# Why does my KS-SCE calculation leave H⁻ unbound?

Kohn–Sham theory with the strictly-correlated-electrons functional (KS-SCE) should give a lower bound to the ground-state energy and dissociate H₂ without breaking spin symmetry. I put $V_{\rm SCE}$ in the place of the exchange-correlation energy, and H⁻ came out above a hydrogen atom plus a free electron. How can a lower bound underbind, and what does this do to the critical nuclear charge?

## Answer

That substitution is wrong: it counts the electron repulsion twice.

### Definitions

Take two nonrelativistic electrons in a singlet, fixed point nuclei and hartree atomic units. For a density $n$,

$$F[n]=\min_{\Psi\to n}\langle T+V_{ee}\rangle,\qquad T_s[n]=\min_{\Psi\to n}\langle T\rangle,$$

$$V_{\rm SCE}[n]=\min_{\gamma\to n}\iint\frac{\gamma(\mathbf r_1,\mathbf r_2)}{r_{12}},\qquad U[n]=\frac12\iint\frac{n(\mathbf r_1)\,n(\mathbf r_2)}{r_{12}},$$

where $\gamma$ runs over pair probability distributions with both marginals equal to $n/2$. Here $T_s$ is the kinetic energy of the doubly occupied orbital $\phi=\sqrt{n/2}$. Call an ion bound if its energy lies below the one-electron value $-Z^2/2$; the crossing defines the critical charge $Z_c$.

For the trial family $\phi=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$, the kinetic, nuclear and Hartree energies are

$$T_s=\zeta^2,\qquad V_{ne}=-2Z\zeta,\qquad U=\tfrac54\zeta.$$

At given radii the repulsion is smallest, $1/(r_1+r_2)$, with the electrons on opposite sides of the nucleus. This function has a positive mixed derivative, so by the rearrangement inequality the best pairing matches small radii with large ones. With $x=\zeta r$, the partner's scaled radius $f(x)$ obeys

$$P(f)=1-P(x),\qquad P(x)=1-e^{-2x}(1+2x+2x^2),$$

where $P$ is the probability inside $x$. Hence

$$V_{\rm SCE}=w\zeta,\qquad w=2\int_0^{x_m}\frac{P'(x)}{x+f(x)}\,dx,\qquad P(x_m)=\tfrac12.$$

Quadrature gives $w$ = 0.339.

### The wrong attempt

Keep the Hartree term and add $V_{\rm SCE}$:

$$E_{\rm wrong}[n]=T_s+V_{ne}+U+V_{\rm SCE}.\qquad\textbf{(wrong)}\tag{1}$$

Any repulsion of the form $\kappa\zeta$ gives the energy $\zeta^2-(2Z-\kappa)\zeta$. For $Z>\kappa/2$, minimising and then equating to $-Z^2/2$ yields

$$\zeta=Z-\frac\kappa2,\qquad E=-\Big(Z-\frac\kappa2\Big)^2,\qquad Z_c=\frac{\kappa}{2-\sqrt2}.\tag{2}$$

Equation (1) has $\kappa=w+5/4$. The wrong answer is an H⁻ energy of −0.0422 hartree, unbound, with $Z_c$ = 2.71.

### The symptom

The determinant with $\phi$ doubly occupied has repulsion $U/2$, and by the variational principle its energy $E_{\rm det}$ is at least the ground-state energy $E_0$. For every two-electron density,

$$E_{\rm wrong}[n]-E_{\rm det}[n]=\tfrac12U+V_{\rm SCE}>0.$$

The supposed lower bound lies above an upper bound, and no better orbital can change that.

One electron also exposes it. There is no pair, so $V_{\rm SCE}=0$, yet (1) charges the hydrogen ground-state density a repulsion $U=5/16$.

### The faulty line

The fault is (1). $V_{\rm SCE}$ is an expectation value of the whole of $1/r_{12}$, so it replaces Hartree, exchange and correlation together. If $U$ is kept, the exchange-correlation energy must be

$$E_{xc}^{\rm SCE}=V_{\rm SCE}-U.$$

### The mended derivation

Let $\Psi_n$ be the minimiser in $F[n]$. It is a candidate in the minimisation for $T_s$, and its spin-summed $|\Psi_n|^2$ is a candidate for $\gamma$. Therefore

$$F[n]=\langle T\rangle_{\Psi_n}+\langle V_{ee}\rangle_{\Psi_n}\ge T_s[n]+V_{\rm SCE}[n].$$

Add $V_{ne}$ and take the infimum over all two-electron densities:

$$E_{\text{KS-SCE}}=\inf_n\,\{T_s+V_{ne}+V_{\rm SCE}\}\le E_0.\tag{3}$$

Every charge that binds two electrons in the Schrödinger equation thus binds them in KS-SCE.

For H₂ at bond length $R$, let $\varepsilon(R)$ be the lowest one-electron level in the field of both protons. Since $T_s+V_{ne}\ge2\varepsilon$ and $V_{\rm SCE}\ge0$, the electronic energies satisfy

$$2\varepsilon(R)\le E_{\text{KS-SCE}}(R)\le E_0(R).$$

As $R\to\infty$, both ends tend to $2E_{\rm H}=-1$ and the proton repulsion $1/R$ vanishes. KS-SCE therefore reaches two hydrogen atoms with one doubly occupied orbital, without breaking spin symmetry.

To see the repulsion itself, take a density symmetric under inversion through the bond midpoint, measure $r$ from that point and average over $n/2$. The inequality $r_{12}\le r_1+r_2$ with Jensen's inequality bounds the repulsion from below, and the pairing $\mathbf r\to-\mathbf r$, whose marginals both equal $n/2$ by this symmetry, bounds it from above:

$$\frac1{2\langle r\rangle}\le V_{\rm SCE}\le\Big\langle\frac1{2r}\Big\rangle.$$

For the density of two ground-state atoms, both bounds approach $1/R$. At that density, (1) leaves a spurious $2\times5/16=5/8$ hartree at infinite separation.

### The size of the error

Equation (2) gives the following within the exponential family, with energies for $Z=1$:

| Repulsion | $\kappa$ | $E$ (hartree) | Binding energy $-\tfrac12-E$ (eV) | $Z_c$ |
|---|---|---|---|---|
| $U+V_{\rm SCE}$ (wrong) | 1.589 | -0.042 | -12.46 | 2.713 |
| $U/2$ (determinant) | 0.625 | -0.473 | -0.74 | 1.067 |
| $V_{\rm SCE}$ (mended) | 0.339 | -0.690 | 5.16 | 0.579 |

The extra Hartree term raises the minimum by

$$\Delta E=\frac54\Big(Z-\frac w2\Big)-\frac{25}{64},$$

which is 0.647 hartree, or 17.6 eV, for H⁻. It reverses the sign of the binding energy and raises $Z_c$ by $5/[4(2-\sqrt2)]$ = 2.13.

The mended energy is a trial value for the infimum in (3), so $E_{\text{KS-SCE}}$ lies at or below it. KS-SCE thus puts H⁻ at least 5.2 eV below the threshold, to the figures shown, and by (3) the fully minimised KS-SCE binding energy is an upper bound on the true one.

The wrong, determinant and mended energies of the exponential family are compared with the one-electron threshold by plotting $E/Z^2$ from (2) against $Z$, so that an ion is bound where its curve lies below $-\tfrac12$. The mended curve lies below the determinant's and crosses the threshold at $Z_c$ = 0.579, to the left of H⁻, while the wrong curve lies above the determinant's throughout and crosses only at 2.71. Its flat part is the range $Z\le\kappa/2$, where the trial orbital spreads without limit and the energy tends to zero.

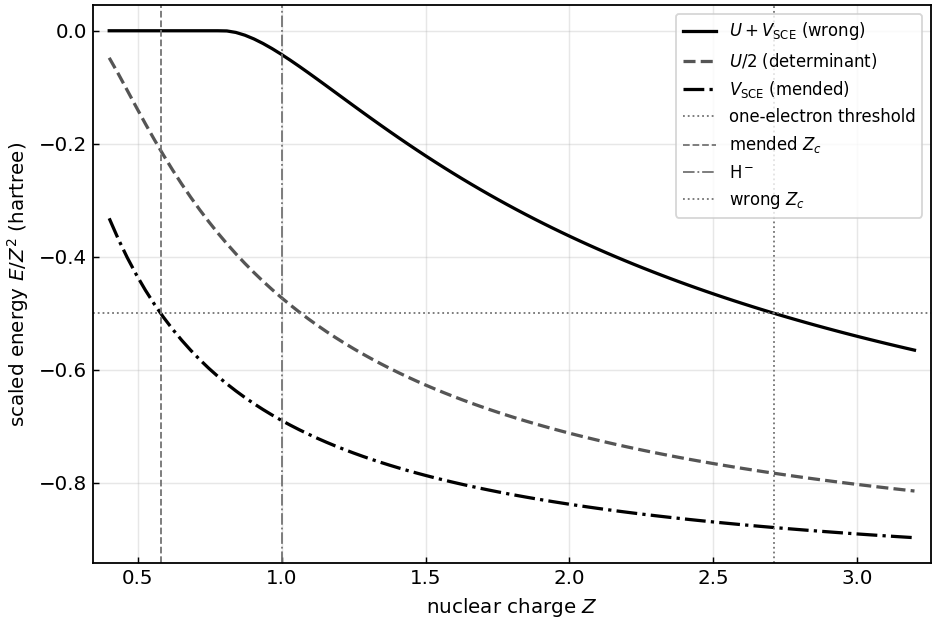

